# The HOMO condition and the $-1/r$ tail of the exact exchange potential

**Problem.** A finite closed-shell system is treated in Kohn–Sham (KS) theory with exact exchange and no correlation. Let $H$ be its highest occupied orbital (HOMO), $v_x$ the local exchange potential and $\Sigma_x$ the Fock operator built from the KS orbitals. Prove by two independent methods that at large $r$

$$v_x(r)=C_H-\frac1r+O(r^{-2}),\qquad C_H=\langle H|v_x|H\rangle-\langle H|\Sigma_x|H\rangle .\tag{1}$$

Deduce that $v_x(\infty)=0$ if and only if $C_H=0$, and that the eigenvalue $\varepsilon_H$ is then the Koopmans value $E(N)-E(N-1)$ with frozen KS orbitals. State what each method assumes. Compare exact exchange with the local density approximation (LDA) for a model of F⁻.

## Conventions and two shared facts

Hartree atomic units are used. The $N$ electrons move in a spherical, spin-independent external potential $v(r)$. They fill closed shells $a$, each holding $g_a=2(2l_a+1)$ electrons. A spin orbital $\varphi_i$ is $P_a(r)Y_{l_am}/r$ times a spin function, with $P_a$ real and normalized:

$$h_aP_a=\varepsilon_aP_a,\qquad h_a=-\frac12\frac{d^2}{dr^2}+\frac{l_a(l_a+1)}{2r^2}+v_s,\qquad v_s=v+v_J+v_x .\tag{2}$$

Here $v_J$ is the Hartree potential of the density $n$, equal to $N/r$ at large $r$ up to exponentially small terms. The shell $H$ is bound and lies strictly above the other occupied shells. The potentials $v$ and $v_x$ are taken to have asymptotic expansions in integer powers of $1/r$, beginning with $-Z/r$ and with a constant $v_x(\infty)$ respectively. Asymptotic forms may be differentiated term by term.

The energy of the KS determinant is the sum of its kinetic, external, Hartree and exchange energies:

$$E=T_s+\int vn\,d^3r+E_J+E_x,\qquad E_x=\frac12\sum_i\langle i|\Sigma_x|i\rangle ,$$

$$(\Sigma_x\varphi)(x)=-\sum_j\varphi_j(x)\int\frac{\varphi_j^*(x')\varphi(x')}{|\mathbf r-\mathbf r'|}\,dx' .$$

The sums run over occupied spin orbitals, and $x$ stands for position and spin. The exact exchange potential is the $v_x$ that makes $E$ stationary under variations of the local potential $v_s$. At fixed $N$ one has $\delta T_s=-\int v_s\,\delta n\,d^3r$, so this definition is equivalent to $v_x=\delta E_x/\delta n$ up to a constant.

For closed shells $\Sigma_x$ commutes with rotations and maps $P_a$ to a radial function $X_a\equiv u_aP_a$. Define

$$\bar u_a=\int_0^\infty P_aX_a\,dr,\qquad \bar v_a=\int_0^\infty P_a^2v_x\,dr,\qquad C_a=\bar v_a-\bar u_a .$$

For $a=H$ this is the $C_H$ of (1), the same for every member of the shell. Adding a constant $c$ to $v_x$ leaves the orbitals and $\bar u_H$ unchanged and raises each of $v_x(\infty)$, $C_H$ and $\varepsilon_H$ by $c$.

**Fact A: decay of a bound solution.** Consider

$$-\tfrac12y''+\left[-\frac Qr+O(r^{-2})\right]y=-\tfrac12\kappa^2y,\qquad \kappa>0 .$$

For $y=r^\nu e^{-\kappa r}$ one finds $y''/y=\kappa^2-2\kappa\nu/r+O(r^{-2})$. The $1/r$ terms cancel for $\kappa\nu=Q$, so the decaying solution behaves as

$$y\propto r^{Q/\kappa}e^{-\kappa r}.\tag{3}$$

For the KS orbitals $\kappa_a=\sqrt{2[v_x(\infty)-\varepsilon_a]}$. The smallest of these is $\kappa_H$, so the HOMO shell dominates the density at large $r$.

**Fact B: frozen removal of an electron.** The interaction energy of a determinant is $\frac12\sum_{ij}(J_{ij}-K_{ij})$, with Coulomb integrals $J_{ij}$, exchange integrals $K_{ij}$ and $J_{ii}=K_{ii}$. Deleting one HOMO spin orbital while freezing the others lowers this sum by

$$\sum_j(J_{Hj}-K_{Hj})=\langle H|v_J+\Sigma_x|H\rangle .\tag{4}$$

The deletion also removes the one-body energy $\langle H|t+v|H\rangle$, where $t=-\frac12\nabla^2$. Since $\varepsilon_H=\langle H|t+v+v_J+v_x|H\rangle$, the Koopmans value is

$$\Delta_K\equiv\big[E(N)-E(N-1)\big]_{\rm frozen}=\langle H|t+v+v_J+\Sigma_x|H\rangle=\varepsilon_H-C_H .\tag{5}$$

## First derivation: asymptotics of the optimized-potential equation

**Step 1. Stationarity.** Let $G_a$ be the inverse of $h_a-\varepsilon_a$ on the radial functions orthogonal to $P_a$, with $G_aP_a=0$. A spherical change $\delta v_s$ gives, in first-order perturbation theory, $\delta P_a=-G_a\,\delta v_s\,P_a$.

The gradient of $E$ with respect to an orbital is governed by the operator $t+v+v_J+\Sigma_x$, which acts on shell $a$ as $h_a+\Sigma_x-v_x$. The part $h_a$ drops out because $\delta P_a$ is orthogonal to $P_a$. As $G_a$ is symmetric,

$$\delta E=2\sum_ag_a\langle\delta P_a|\Sigma_x-v_x|P_a\rangle=2\int_0^\infty\delta v_s\sum_ag_aP_a\xi_a\,dr ,$$

where $\xi_a=G_a(v_x-\Sigma_x)P_a$ is called the orbital shift. It is the decaying solution, orthogonal to $P_a$, of

$$(h_a-\varepsilon_a)\,\xi_a=(v_x-C_a)P_a-X_a .\tag{6}$$

The term in $C_a$ projects $P_a$ out of the right side. Requiring $\delta E=0$ for arbitrary $\delta v_s$ gives the optimized-potential equation

$$\sum_ag_aP_a(r)\,\xi_a(r)=0\quad\text{at every }r .\tag{7}$$

**Step 2. The tail of $u_H$.** Insert the multipole expansion of $1/|\mathbf r-\mathbf r'|$ into $\Sigma_x$ and sum over the magnetic quantum numbers of each occupied shell $b$:

$$X_a(r)=-\sum_{b,k}(2l_b+1)\begin{pmatrix}l_a&k&l_b\\0&0&0\end{pmatrix}^2P_b(r)\,y_k^{ab}(r),\qquad y_k^{ab}(r)=\int_0^\infty\frac{r_<^k}{r_>^{k+1}}P_a(s)P_b(s)\,ds .\tag{8}$$

The bracket is a Wigner $3j$ symbol, and $r_<$ and $r_>$ are the smaller and the larger of $r$ and $s$. At large $r$, $y_k^{ab}$ equals $r^{-k-1}\int s^kP_aP_b\,ds$ up to exponentially small terms.

In $u_H=X_H/P_H$ each term with $b\ne H$ carries the ratio $P_b/P_H$, which is exponentially small by Fact A. For $b=H$ the $3j$ symbol vanishes for odd $k$. The term $k=0$ has weight 1, and $y_0^{HH}\to1/r$ by normalization. Hence

$$u_H=-\frac1r+O(r^{-3}).\tag{9}$$

For a p shell the remaining term is $k=2$, with weight $3\cdot\frac2{15}=\frac25$. With $\langle r^2\rangle=\int r^2P_H^2\,dr$,

$$u_H\simeq-\frac1r-\frac25\,\frac{\langle r^2\rangle}{r^3}.\tag{10}$$

**Step 3. Decay of the shifts.** Take $a\ne H$. By (8), the slowest part of the right side of (6) is at most a power of $r$ times $e^{-\kappa_Hr}$. For a function $D=r^pe^{-\kappa_Hr}$,

$$(h_a-\varepsilon_a)D=(\varepsilon_H-\varepsilon_a)\,D\,[1+O(1/r)] .$$

Because $\varepsilon_H\neq\varepsilon_a$, the driven part of $\xi_a$ has the same exponential rate as its source. The decaying homogeneous solution falls faster, at the rate $\kappa_a$. Therefore $\xi_a/P_H$ is bounded by a power of $r$.

Now solve (7) for the HOMO shift, beyond the last node of $P_H$:

$$\eta\equiv\frac{\xi_H}{P_H}=-\sum_{a\ne H}\frac{g_a}{g_H}\,\frac{P_a}{P_H}\,\frac{\xi_a}{P_H}.\tag{11}$$

Every term contains the exponentially small factor $P_a/P_H$, so $\eta$ tends to zero exponentially.

**Step 4. The HOMO equation.** Put $w=v_x-u_H-C_H$. For $a=H$, equation (6) reads $(h_H-\varepsilon_H)\xi_H=wP_H$. Multiply it by $P_H$ and eliminate the potential with (2):

$$-\tfrac12\left(P_H^2\,\eta'\right)'=P_H^2\,w .$$

The quantity $P_H^2\eta'=P_H\xi_H'-P_H'\xi_H$ vanishes at infinity. Integration from $r$ to infinity gives

$$\eta'(r)=\frac{2}{P_H^2(r)}\int_r^\infty P_H^2(s)\,w(s)\,ds .\tag{12}$$

Suppose that the expansion of $w$ has a first nonvanishing term $w_pr^{-p}$, with $p\ge0$. Since $P_H^2$ is asymptotically a power times $e^{-2\kappa_Hs}$, the integral equals $P_H^2w/(2\kappa_H)$ at leading order, and

$$\eta'\simeq\frac{w_p}{\kappa_H\,r^p}.$$

Then $\eta$ grows linearly for $p=0$, grows logarithmically for $p=1$, and approaches its limit as a power for $p\ge2$. Each case contradicts the exponential decay found in (11). All coefficients in the expansion of $w$ therefore vanish.

**Step 5. Result.** Up to terms that fall faster than any power of $1/r$,

$$v_x(r)\simeq u_H(r)+(\bar v_H-\bar u_H).\tag{13}$$

With (9) this proves (1). In particular $v_x(\infty)=C_H$, so

$$\boxed{\,v_x(\infty)=0\iff\langle H|v_x|H\rangle=\langle H|\Sigma_x|H\rangle\,}$$

When this HOMO condition holds, $v_x\to-1/r$, and (5) gives $\varepsilon_H=\Delta_K$.

## Second derivation: switching on the interaction at fixed density

**Step 1. A family of systems with one density.** Let $T$ be the kinetic energy operator and $W=\sum_{i<j}1/|\mathbf r_i-\mathbf r_j|$. For small $\lambda\ge0$ define

$$\mathcal H_\lambda=T+\lambda W+\sum_iv_\lambda(r_i),$$

with $v_\lambda$ chosen so that the nondegenerate $N$-electron ground state $\Psi_\lambda$ has the KS density $n$. At $\lambda=0$ the potential is $v_s$ and the state is the KS determinant $\Phi$.

Let $F_\lambda[n]$ be the minimum of $\langle T+\lambda W\rangle$ over states of density $n$. Its Euler equation is $v_\lambda=-\delta F_\lambda/\delta n$ up to a constant. By the Hellmann–Feynman theorem, $dF_\lambda/d\lambda$ at $\lambda=0$ is $\langle\Phi|W|\Phi\rangle=E_J+E_x$. Therefore

$$\left.\frac{\partial v_\lambda}{\partial\lambda}\right|_{0}=-(v_J+v_x).\tag{14}$$

Fix the constant for each $\lambda$ by $v_\lambda(\infty)=0$, and write $v_\lambda=-Z_\lambda/r+O(r^{-2})$. We assume that this expansion may be differentiated with respect to $\lambda$. Equation (14) then selects the exchange potential with $v_x(\infty)=0$.

**Step 2. The tail of the interacting density.** Let $\Theta_j$ be the eigenstates of $N-1$ electrons with the same $\lambda$ and $v_\lambda$, with energies $E_{\lambda,j}(N-1)$. Expand

$$\Psi_\lambda=N^{-1/2}\sum_jf_j(x)\,\Theta_j(x_2,\dots,x_N),\qquad n=\sum_{\rm spin}\sum_j|f_j|^2 ,$$

where the sum includes the continuum. Projecting the Schrödinger equation on $\Theta_j$ gives

$$\left[-\tfrac12\nabla^2+v_\lambda+I_j\right]f_j+\lambda\sum_kW_{jk}f_k=0,\qquad I_j=E_{\lambda,j}(N-1)-E_\lambda(N).\tag{15}$$

The coupling is a matrix element of the potential of the other $N-1$ electrons. Its monopole term is diagonal because the $\Theta_j$ are orthonormal:

$$W_{jk}(\mathbf r)=\Big\langle\Theta_j\Big|\sum_{i=2}^N\frac1{|\mathbf r-\mathbf r_i|}\Big|\Theta_k\Big\rangle=\frac{N-1}{r}\,\delta_{jk}+O(r^{-2}).$$

Let $I_\lambda>0$ be the smallest $I_j$, and let this level be separated from the higher ones by a gap. Its amplitudes are the HOMO spin orbitals at $\lambda=0$, so by continuity they do not vanish for small $\lambda$.

An amplitude of a higher level has two parts. Its homogeneous part decays with a larger exponent. Its driven part is smaller than the lowest amplitudes by at least the factor $r^{-2}$ of the off-diagonal coupling. We assume that the sum over levels preserves this ordering, so that the lowest amplitudes determine the tail of $n$.

For these amplitudes the centrifugal term and the off-diagonal couplings belong to the $O(r^{-2})$ remainder in Fact A. Applying (3) to $rf_j$ gives

$$n\propto r^{2Q_\lambda/\kappa_\lambda-2}\,e^{-2\kappa_\lambda r},\qquad\kappa_\lambda=\sqrt{2I_\lambda},\qquad Q_\lambda=Z_\lambda-\lambda(N-1).\tag{16}$$

**Step 3. Two invariants.** The density does not depend on $\lambda$, so neither the exponent nor the power in (16) can depend on it. The exponent fixes $I_\lambda$, and the power then fixes $Q_\lambda$:

$$I_\lambda=I_0=-\varepsilon_H,\qquad Z_\lambda=Z_0+\lambda(N-1).\tag{17}$$

**Step 4. The power gives the tail.** By the second relation in (17), $\partial v_\lambda/\partial\lambda\to-(N-1)/r$. Comparison with (14) shows that $v_J+v_x\to(N-1)/r$. Subtracting $v_J\to N/r$ leaves

$$v_x=-\frac1r+O(r^{-2}).\tag{18}$$

**Step 5. The exponent gives the HOMO condition.** By (14), the first-order perturbation is

$$V'=W-\sum_i\big[v_J(r_i)+v_x(r_i)\big].$$

The $N$-electron energy has the slope $\langle\Phi|V'|\Phi\rangle$ at $\lambda=0$. The lowest $(N-1)$-electron level at $\lambda=0$ consists of the $g_H$ determinants with one hole in the HOMO shell. They form one irreducible multiplet under orbital and spin rotations. Since $V'$ is invariant under both, Schur's lemma makes it a multiple of the identity in this multiplet. Any one of the determinants, $\Phi_H$, therefore gives the slope of the level.

The interaction energies of $\Phi$ and $\Phi_H$ differ by (4), and their densities differ by $|\varphi_H|^2$. Thus

$$-\left.\frac{dI_\lambda}{d\lambda}\right|_0=\langle\Phi|V'|\Phi\rangle-\langle\Phi_H|V'|\Phi_H\rangle=\langle H|v_J+\Sigma_x|H\rangle-\langle H|v_J+v_x|H\rangle=-C_H .$$

The left side vanishes by (17). The potential with $v_x(\infty)=0$ therefore has $C_H=0$.

**Step 6. Result.** Any other exchange potential for this density differs from this one by a constant $c$, and has both $v_x(\infty)=c$ and $C_H=c$. Hence $v_x(\infty)=C_H$ for every choice of the constant, and (18) becomes (1). The equivalence of $v_x(\infty)=0$ with the HOMO condition follows in both directions. Equation (5) again gives $\varepsilon_H=\Delta_K$ when it holds.

## What each route assumes

**Both routes** assume a finite spherical system with closed shells, a bound HOMO shell strictly above the other occupied shells, and potentials with expansions in powers of $1/r$. Spherical symmetry makes the shell density independent of direction, so the limit is the same along every ray. Both use Facts A and B.

**The first route** assumes in addition that:

- $E$ is stationary under arbitrary spherical variations of $v_s$;
- the orbitals respond to these variations according to first-order perturbation theory, with shifts that decay at infinity.

It uses one-particle equations and needs no interacting wave function. It gives (13), and with it every inverse power in the tail, including the $r^{-3}$ term of (10).

**The second route** assumes in addition that:

- the HOMO lies below all empty levels, and for small $\lambda$ the density $n$ belongs to a nondegenerate ground state of a local potential $v_\lambda$;
- $F_\lambda$, $v_\lambda$ and the energies are differentiable at $\lambda=0$, and the $\lambda$ derivative commutes with the density derivative and with the large-$r$ expansion;
- the lowest $(N-1)$-electron level is separated by a gap, and its amplitudes dominate the sum for $n$ at large $r$.

It uses neither the optimized-potential equation nor the multipole form of $u_H$. It gives the constant and the coefficient of $1/r$, one from each invariant in (17).

## Application: F⁻ with exact exchange and with the LDA

**The two tails.** Take $v=-Z/r$ with $Z=9$, and $N=10$ electrons in the configuration $1s^22s^22p^6$. With $C_H=0$, equations (10) and (13) give

$$v_s\simeq\frac{N-Z-1}{r}-\frac25\frac{\langle r^2\rangle}{r^3}=-\frac25\frac{\langle r^2\rangle}{r^3}.$$

The LDA exchange potential $v_x^{\rm LDA}=-(3n/\pi)^{1/3}$ decays exponentially for a bound density. The LDA potential therefore has the repulsive tail $v_s^{\rm LDA}\to(N-Z)/r=+1/r$.

**A solvable model.** To decide whether a level is bound, we specify the potential at all $r$. Restrict six electrons to the $l=1$ channel, where they fill one shell, and replace the nucleus and the inner shells by a fixed core potential $v$. Let the normalized radial function be

$$P(r)=A\,(1-e^{-br})^3\left(1+\frac1{\kappa r}\right)e^{-\kappa r},$$

with the assumed parameters $\kappa$ = 0.5 and $b$ = 3. All numbers below belong to this model. Inverting (2) with $v_s(\infty)=0$ gives $\varepsilon_H=-\kappa^2/2$ and

$$v_s=3\gamma\left[\gamma-\frac b2-\kappa-\frac1{r(1+\kappa r)}\right],\qquad\gamma(r)=\frac b{e^{br}-1}.$$

Near the origin $v_s\simeq-3b/r$, which corresponds to the nuclear charge 9. The assumed $\kappa$ places the bound HOMO at −0.125 hartree, or −3.40 eV.

With a single shell, (7) forces $\xi_H=0$, and (6) gives $v_x=u_H+C_H$ at every $r$. Choose $C_H=0$ and write $y_k=y_k^{HH}$. Then

$$v_x=-y_0-\tfrac25y_2,\qquad v_J=6y_0 .$$

The core potential is defined by $v=v_s-v_J-v_x$. It tends to $-5/r$, so the model ion has the net charge $-1$.

The Slater integrals $F^k=\int P^2y_k\,dr$ are $F^0$ = 0.906 and $F^2$ = 0.385 hartree. They give $\bar u_H=-F^0-\frac25F^2$ = −1.06 hartree. Removing one electron takes away the one-body energy $\langle t+v\rangle$ = -4.499 hartree and the interaction energy $5F^0-\frac25F^2$ = 4.374 hartree. Their sum is $\Delta_K$ = -0.125 hartree, equal to $\varepsilon_H$.

**The LDA at the same density.** Keep $v$ and $v_J$, and replace $v_x$ by $v_x^{\rm LDA}$ evaluated for $n=6P^2/(4\pi r^2)$. The radial Hamiltonian becomes $h^{\rm LDA}=h_H+\Delta v$, with $\Delta v=v_x^{\rm LDA}-v_x$.

The plot below shows both exchange potentials, multiplied by $r$, for the model density with $\kappa$ = 0.5 and $b$ = 3. With $C_H=0$, the exact $r\,v_x$ passes through a shallow minimum and then approaches $-1$ from below, as (10) and (13) require. The LDA curve returns to zero exponentially, so $\Delta v$ tends to $+1/r$.

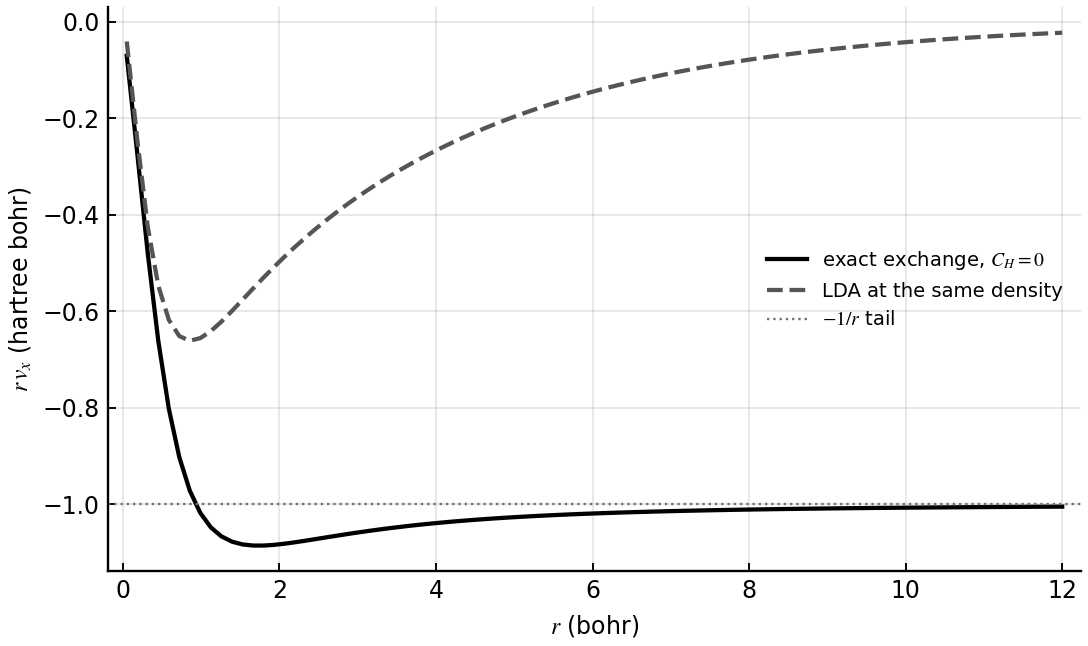

The HOMO average of $v_x^{\rm LDA}$ is −0.752 hartree, which exceeds $\bar u_H$ by 0.307 hartree. The LDA potential thus vanishes at infinity without satisfying the HOMO condition. The expectation value of $h^{\rm LDA}$ in $P$ is positive, 4.97 eV.

An expectation value bounds the bottom of the spectrum from above, so excluding a bound level requires a lower bound. Let $\chi>0$ have a continuous derivative, and define the local energy $e(r)=(h^{\rm LDA}\chi)/\chi$. For any $\psi$ that vanishes near the origin and at large $r$, integration by parts gives

$$\langle\psi|h^{\rm LDA}|\psi\rangle=\int_0^\infty\left\{\tfrac12\chi^2\left[(\psi/\chi)'\right]^2+e\,\psi^2\right\}dr .$$

Such functions approximate any bound state, so $e>0$ excludes a negative eigenvalue. Choose $\chi=P$ for $r\le R$ and $\chi=P\cosh\kappa(r-R)$ for $r>R$, with $R$ = 1 bohr. Then

$$e=\varepsilon_H+\Delta v\quad(r<R),\qquad e=\varepsilon_H+\Delta v-\frac{\kappa^2}2-\kappa\frac{P'}P\tanh\kappa(r-R)\quad(r>R).$$

| $r$ (bohr) | $r\,v_x$ | $r\,v_x^{\rm LDA}$ | $e$ (hartree) |
|---|---|---|---|
| 0.2 | -0.297 | -0.268 | 0.021 |
| 0.5 | -0.715 | -0.577 | 0.152 |
| 2.0 | -1.083 | -0.497 | 0.211 |
| 5.0 | -1.027 | -0.197 | 0.185 |
| 10.0 | -1.007 | -0.042 | 0.105 |

At the origin $e=\varepsilon_H+\langle1/r\rangle$ = 1.27 hartree, and at large $r$ it tends to $+1/r$. Numerical evaluation in steps of 1/20 bohr up to $R$, and in steps of 1/2 bohr from there to 10 bohr, gives positive values throughout. Refining the lowest of them gives a minimum of 0.016 hartree at $r$ = 0.23 bohr.

At the model density the LDA potential therefore has no bound p level, whereas the exact exchange potential binds the shell at its Koopmans value of −3.40 eV.